Germanium donor at 5 T, one valley, field along its axis, model calculation. The $2p_+$ level worried me: follow its dashed line down and it runs through teal, free states at the same energy, in two other rows. But in its own row the bar stands on bare baseline, just as $2p_-$ does in the bottom row. Are these two rows the same picture, shifted sideways?

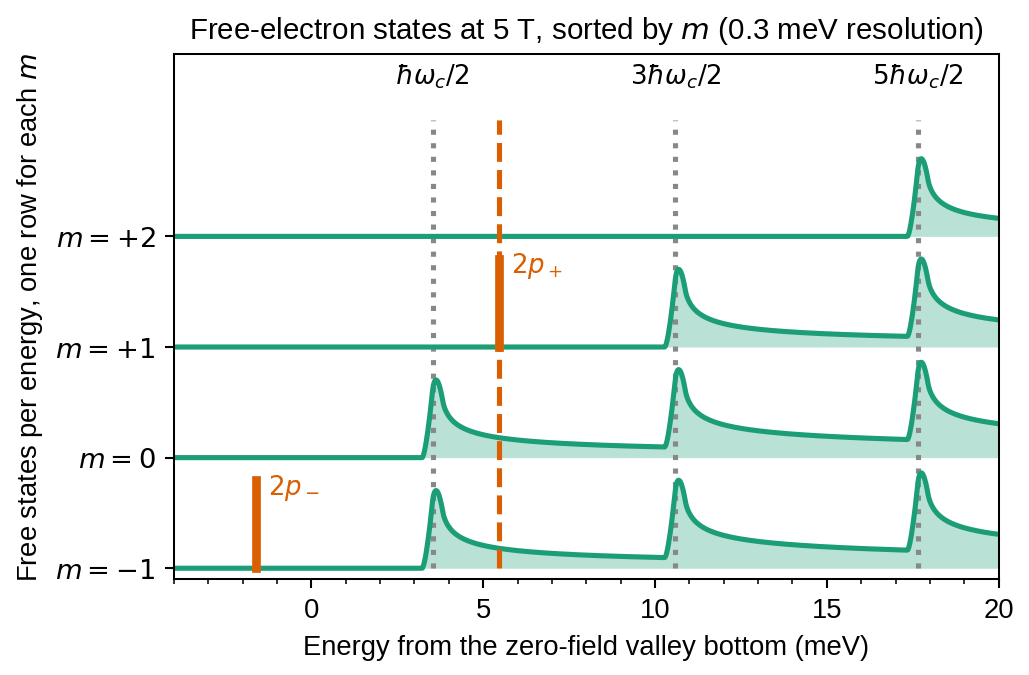

Possible reason: $m$ counts angular momentum along the field in units of $\hbar$. Going from $m=-1$ to $m=+1$ reverses its sign, and the only term in the energy that notices is $m\hbar\omega_c/2$, with $\omega_c$ the cyclotron frequency. So everything in the row, bound or free, should move up by $\hbar\omega_c$, here 7.1 meV.

The bars can't test this: $2p_-$ was drawn by subtracting $\hbar\omega_c$ from the calculated $2p_+$. The teal can, because it comes from counting the Landau levels available to each $m$. Shift the first two edges of the bottom row:

$$3.5+7.1=10.6,\qquad 10.6+7.1=17.7\ \text{meV}.$$

Both land on teal edges in the $m=+1$ row, and nothing there starts earlier.

So $2p_+$ sits as deep below its own free states as $2p_-$ does, despite being so much higher in energy. The teal it passes belongs to other $m$, and while the system stays symmetric about the field axis, the electron can't change rows.